\section{Spectral form of polarisation insertions and the K\"all\'en--Sabry limits}

We set $\hbar=c=1$ and write $m$ for the electron mass. The nucleus is a static charge, pointlike unless stated otherwise. We keep electron loops through order $\alpha^2$, renormalised on shell, and the potential linear in the nuclear charge number $Z$.

\subsection*{Spectral form and scaling}

By the K\"all\'en--Lehmann representation, a $k$-loop insertion replaces the photon propagator by a superposition of massive ones:
\begin{equation}\label{eq:spec}
\frac1{q^2}\to\Big(\frac\alpha\pi\Big)^k\int_{4m^2}^\infty\frac{dt}{t}\,\frac{s_k}{q^2-t}.
\end{equation}
With $v=\sqrt{1-4m^2/t}$, the one-loop density is
\begin{equation}
s_1=\frac13\Big(1+\frac{2m^2}{t}\Big)v=\frac{v(3-v^2)}6 .
\end{equation}
Inserting this loop into the self-energy of a bound electron leaves the electron propagator unchanged, and terms in $q^\mu q^\nu$ drop out by current conservation. The mixed diagram is therefore, to all orders in $Z\alpha$,
\begin{equation}
\Delta E_{\rm mix}=\frac\alpha\pi\int_{4m^2}^\infty\frac{dt}{t}\,s_1\,\Delta E_{\rm SE}(\sqrt t),
\end{equation}
where $\Delta E_{\rm SE}(\lambda)$ is the mass-renormalised Feynman-gauge self-energy shift for photon mass $\lambda$.

Write the one-loop term of \eqref{eq:spec} as $(\alpha/\pi)P/q^2$. Above the cut, ${\rm Im}\,P=-\pi s_1$ and ${\rm Re}\,P=v^2/3-8/9-s_1\ln p$, with $p=(1-v)/(1+v)$. Two loops in a chain give $P^2$, with density $2s_1{\rm Re}\,P$. Adding the irreducible density of K\"all\'en and Sabry, taken as known, gives
\begin{equation}
\begin{split}
s_2={}&2s_1{\rm Re}\,P+\frac{(3-v^2)(1+v^2)}6\big[2{\rm Li}_2(p)+{\rm Li}_2(p^2)+\Lambda\ln p\big]-2s_1\Lambda\\
&-\frac{(1-v)(33-39v-17v^2+7v^3)}{48}\ln p+\frac{v(5-3v^2)}8,
\end{split}
\end{equation}
where $\Lambda=\ln[8v^2/(1+v)^3]$ and ${\rm Li}_2$ is the dilogarithm.

For static exchange each massive propagator yields a Yukawa potential. With $w=\sqrt t/m$ and $x=mr$, the electron's potential energy $-Z\alpha/r$ acquires the terms
\begin{equation}\label{eq:U}
\delta V_k=-\frac{Z\alpha}r\Big(\frac\alpha\pi\Big)^kU_k(x),\qquad U_k=2\int_2^\infty\frac{dw}w\,s_k\,e^{-xw}.
\end{equation}
The relative correction is independent of $Z$, and its single length is $1/m=386$ fm.

\subsection*{Short distances}

At large $w$, $s_k=A_k+B_k\ln w+O(w^{-2})$, with
\begin{equation}
A_1=\tfrac13,\quad B_1=0,\qquad A_2=-\tfrac{13}{108},\quad B_2=\tfrac49 .
\end{equation}
Define $d_k=s_k-A_k-B_k\ln w$ for $w\ge1$, taking $s_k=0$ below $w=2$. Integrate $A_k+B_k\ln w$ from $w=1$, and expand the exponential in the remaining integral over $d_k$. With $L=\ln x+C$, where $C$ is Euler's constant, this gives for $x\ll1$
\begin{equation}
\begin{gathered}
U_k=B_kL^2-2A_kL+c_k+b_kx+O(x^2\ln x),\\
c_k=\frac{\pi^2}6B_k+2\int_1^\infty\frac{dw}w\,d_k,\qquad b_k=2(A_k-B_k)-2\int_1^\infty dw\,d_k .
\end{gathered}
\end{equation}
Evaluating the integrals,
\begin{align}
U_1&\simeq-\frac23L-\frac59+\frac\pi2x,\\
U_2&\simeq\frac49L^2+\frac{13}{54}L+\zeta(3)+\frac{\pi^2}{27}+\frac{65}{648}+b_2x,
\end{align}
with $b_2=-4.17$. The leading logarithm exceeds $|c_k|$ below $r=94$ fm at one loop and below $31$ fm at two loops. As $x\to0$, $\delta V_2/\delta V_1\simeq2\alpha|L|/3\pi$, which reaches unity at $|L|\simeq3\pi/2\alpha=646$.

\subsection*{Large distances}

For $x\gg1$ the threshold controls \eqref{eq:U}. Put $w=2+\sigma^2$, so that $dw/w=\sigma(1-\sigma^2/2+\dots)\,d\sigma$ and
\begin{equation}
s_1=\frac\sigma2\Big(1-\frac{17}{24}\sigma^2+\dots\Big),\qquad s_2=\frac{\pi^2}4-\frac{26}9\sigma+\dots
\end{equation}
The Gaussian integrals give
\begin{align}
U_1&=\frac{\sqrt\pi\,e^{-2x}}{4x^{3/2}}\Big[1-\frac{29}{16x}+\dots\Big],\\
U_2&=\frac{\pi^2e^{-2x}}{4x}\Big[1-\frac{52}{9\pi^{3/2}\sqrt x}+\dots\Big].
\end{align}
Because $s_2$ stays finite at threshold, $\delta V_2/\delta V_1\simeq\alpha\sqrt{\pi x}$ grows with distance. The two terms become equal at $x\simeq1/\pi\alpha^2$, or $r\simeq2.3$ nm.

The two-loop density tends to $\pi^2/4$ at threshold, where the one-loop density vanishes, as the plot of both against $w-2$ shows. Away from threshold $s_1$ levels off at $A_1=1/3$, while $s_2$ passes through a minimum and then rises along $A_2+B_2\ln w$. The ratio $s_2/s_1$ thus grows at both ends of the spectrum, which is why $\delta V_2/\delta V_1$ grows at both large and short distances.

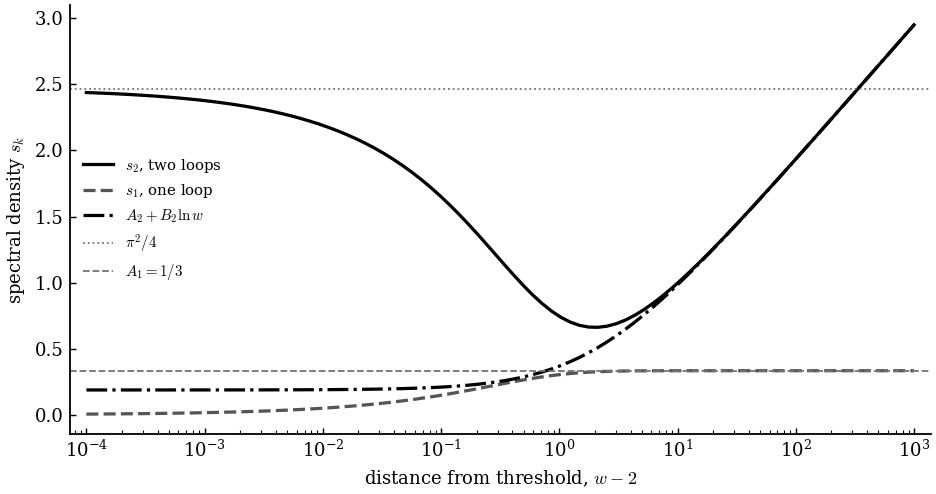

\subsection*{Dependence on nuclear charge}

Let $\delta E_k$ be the expectation value of $\delta V_k$. For $Z\alpha\ll1$, $e^{-mwr}/r$ acts as $4\pi\delta^3(\mathbf r)/(mw)^2$, and an $nS$ state has $|\psi(0)|^2=(Z\alpha m)^3/\pi n^3$. Hence
\begin{equation}
\delta E_k=-M_k\Big(\frac\alpha\pi\Big)^k\frac{(Z\alpha)^4m}{n^3},\qquad M_k=8\int_2^\infty\frac{dw}{w^3}\,s_k,
\end{equation}
with $M_1=4/15$ and $M_2=82/81$. The chain contributes nothing to $M_2$, since $P^2=O(q^4)$.

For any $Z\alpha<1$, the Dirac $1S$ radial density is proportional to $r^{2\gamma}e^{-2Z\alpha mr}$, with $\gamma=\sqrt{1-(Z\alpha)^2}$. Averaging each Yukawa term over it replaces $M_k$ by
\begin{equation}\label{eq:F}
F_k=\frac2{\gamma(Z\alpha)^2}\int_2^\infty\frac{dw}w\,s_k\Big(1+\frac w{2Z\alpha}\Big)^{-2\gamma}.
\end{equation}
At small $Z\alpha$, $F_k\simeq M_k-N_kZ\alpha$, where $N_k=32\int_2^\infty s_k\,dw/w^4$, so $N_1=5\pi/48$ and $N_2=1.47$. The correction equals the leading term at $Z\alpha=0.81$ and $0.69$, respectively. As $Z\alpha\to1$, large $w$ controls \eqref{eq:F}, and
\begin{equation}
F_k=\frac{B_k}{2\gamma^3}+\frac{A_k+B_k\ln2}{\gamma^2}+O(\gamma^{-1}).
\end{equation}

\subsection*{Nuclear size and numbers for lead}

Model the nucleus as a uniform sphere of assumed radius $R$. For $r>R$ the integrand of \eqref{eq:U} gains the factor $3(z\cosh z-\sinh z)/z^3=1+z^2/10+\dots$, with $z=mwR$. Since $w^2$ acts as $d^2/dx^2$, $U_k$ changes for $R\ll r\ll1/m$ by
\begin{equation}
\Delta U_k\simeq\frac{R^2}{5r^2}\big[A_k+B_k(1-L)\big].
\end{equation}

At $r=10$ fm from a Pb nucleus ($Z=82$), $x=0.0259$, $L=-3.08$, and the Coulomb energy is $-11.8$ MeV. The successive approximations follow, with an assumed $R=7$ fm for the model sphere.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $k=1$ & $k=2$\\
\hline
$U_k$, logarithms alone & $2.051$ & $3.466$\\
adding $c_k$ & $1.495$ & $5.134$\\
adding $b_kx$ & $1.536$ & $5.026$\\
$U_k$, full integral, point charge & $1.535$ & $5.032$\\
$U_k$, full integral, model sphere & $1.572$ & $5.225$\\
$\delta V_k$, point charge & $-42.1$ keV & $-321$ eV\\
\hline
\end{tabular}
\end{center}

For the point charge, $\delta V_2$ is $0.76$\% of $\delta V_1$, and the logarithms alone supply $69$\% of $U_2$. With $Z\alpha=0.598$, equation \eqref{eq:F} gives $F_1=0.341$ and $F_2=1.14$, whereas $M_k-N_kZ\alpha$ gives $0.071$ and $0.13$. Thus the expansion in $mr$ through the linear term reproduces both potentials at this distance to better than one per cent, while the expansion in $Z\alpha$ through the linear term misses more than half of each $1S$ shift.